# How much temperature margin does a resist pattern have when liquid carbon dioxide is vented?

Venting a liquid below its critical temperature $T_c$ draws a meniscus through the pattern. The closer the wafer is to $T_c$, the lower the surface tension, so a pair of lines tolerates a certain shortfall $\Delta T = T_c - T$. We derive the limiting shortfall $\Delta T^*$, called the margin, and ask how it responds when one condition changes.

## The model

Two long lines of width $W$ and height $H$ are clamped to a rigid base, a gap $d$ apart. Liquid fills the gap, and vapour surrounds the outer faces. The premises are:

- Each line bends as a thin elastic plate with small slopes. Its stiffness per unit length is $D = E'W^3/12$, where $E' = E/(1-\nu^2)$ is formed from Young's modulus $E$ and Poisson's ratio $\nu$ and is independent of temperature.
- The load is the Laplace pressure, uniform in the liquid. The receding contact angle is $\theta < 90^\circ$, and wall tilt is left out of the meniscus geometry.
- Venting is slow, and the pure fluid has the surface tension $\gamma = \gamma_0(1-T/T_c)^m$ over the temperatures used below $T_c$.

A model fluid stands in for carbon dioxide, with assumed values $T_c$ = 300 K, $\gamma_0$ = 80 mN/m and $m$ = 1.26. The soft model resist has an assumed $E'$ = 1 GPa and $\theta$ = 0°. The lines have $W$ = 20 nm, $d$ = 20 nm and $H$ = 100 nm, an aspect ratio of 5. All numerical results belong to this model.

## The margin

Under a pressure difference $P$, the deflection $w$ at height $x$ obeys $Dw''''=P$. With a clamped foot and a free top,

$$w(x)=\frac{Px^2(6H^2-4Hx+x^2)}{24D},\qquad \delta=w(H)=\frac{3PH^4}{2E'W^3}.$$

As liquid leaves, the meniscus stays pinned at the top edges and curves until it meets the walls at the angle $\theta$. Both lines lean inward, so at that point

$$P=\frac{2\gamma\cos\theta}{d-2\delta}.$$

Eliminating $P$ and writing $u=2\delta/d$ for the closed fraction of the gap gives

$$u(1-u)=\frac{\Lambda}{4},\qquad \Lambda=\frac{\gamma}{\gamma_c},\qquad \gamma_c=\frac{E'W^3d^2}{24H^4\cos\theta}.$$

The left side peaks at $1/4$ when $u=1/2$. For a load number $\Lambda<1$, the lines bend from $u=0$ to the smaller root,

$$\delta=\frac{d}{4}\left(1-\sqrt{1-\Lambda}\right),$$

and the meniscus then recedes. At a lower meniscus height $h$ the load number is $\Lambda(h/H)^4$, so the full gap is the worst case. For $\Lambda>1$ there is no root, and the lines are drawn together.

Survival therefore requires $\gamma<\gamma_c$, or

$$\Delta T<\Delta T^*=T_c\left[\frac{E'W^3d^2}{24\gamma_0H^4\cos\theta}\right]^{1/m}.$$

The baseline pair has $\gamma_c$ = 1.33 mN/m and a margin of 11.6 K. It survives venting above 288.4 K.

## The question

Does the margin grow or shrink under each of these separate changes, and by how much?

- **A.** The lines are made 20% taller.
- **B.** The modulus falls by 50%.
- **C.** The lines are narrowed by 10% at fixed pitch.
- **D.** All three dimensions shrink by 30%.
- **E.** The contact angle rises to 30°.

## Reasoning first

**A.** A taller line collects more force on a longer lever. The margin falls steeply, as $H^{-4/m}$, with $4/m$ = 3.17.

**B.** A softer line bends further under the same pressure. The margin falls as $E'^{\,1/m}$, less than proportionally because $m>1$.

**C.** Two effects compete: the line loses stiffness, while the wider gap lowers the pressure and leaves more room. At fixed pitch $p=W+d$,

$$\frac{\partial\ln\Delta T^*}{\partial W}=\frac1m\left(\frac3W-\frac2d\right).$$

The margin peaks at $W=3p/5$. The baseline has $W=p/2$, so narrowing loses margin.

**D.** Scaling all lengths by $s$ multiplies $\gamma_c$ by $s^{3+2-4}=s$. The margin falls as $s^{1/m}$ although the aspect ratio stays at 5.

**E.** A larger angle flattens the meniscus. The margin rises as $(\cos\theta)^{-1/m}$, with no first-order change at $\theta=0$.

## Then the calculation

The table also tests each case for venting at 292 K, using $\Lambda=(\Delta T/\Delta T^*)^m$.

| Case | Margin (K) | Change | $\Lambda$ | Outcome |
|---|---|---|---|---|
| Baseline | 11.6 | none | 0.624 | survives |
| A, taller | 6.52 | -43.9% | 1.29 | collapses |
| B, softer | 6.71 | -42.3% | 1.25 | collapses |
| C, narrower | 10.5 | -9.5% | 0.707 | survives |
| D, scaled down | 8.77 | -24.7% | 0.891 | survives |
| E, larger angle | 13.0 | +12.1% | 0.540 | survives |

Every sign agrees with the reasoning. The added height in A costs more margin than the halved modulus in B.

## Changing the temperature instead

Suppose the baseline wafer is 2 K colder when the meniscus reaches the line tops. Surface tension rises, and the deflection should rise by a larger factor, because the narrowing gap raises the pressure further. The calculation gives 32% more surface tension and 51% more deflection, from 1.93 nm to 2.91 nm. Cooling by more than 3.6 K from 292 K collapses the pair.

The deflection of the baseline pair, plotted against the shortfall, steepens until its slope diverges at the margin of 11.6 K, where $\delta = d/4$ = 5 nm. The lower curve, $\delta = d\Lambda/8$, uses the pressure of the undeformed gap, so it follows the surface tension alone and reaches only half that value. The two curves are still close for venting at 292 K and separate quickly on further cooling.

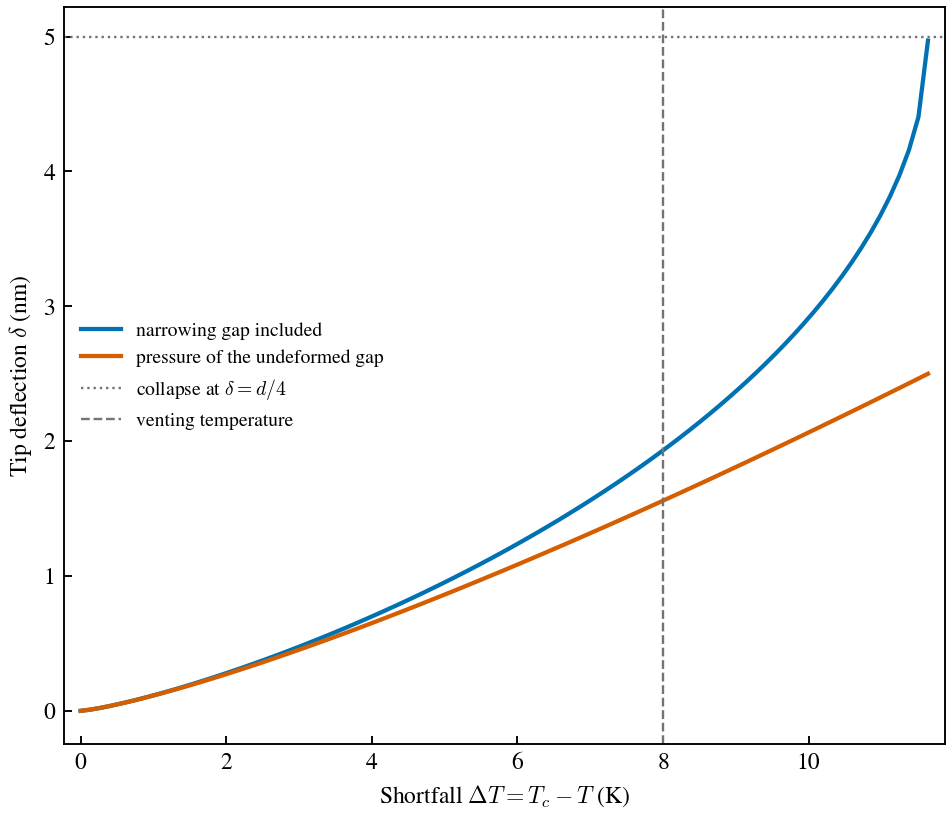

Warming reduces the load until it vanishes at $T_c$. If the fluid stays above $T_c$ throughout venting, no meniscus forms, and none of the five changes can cause capillary collapse.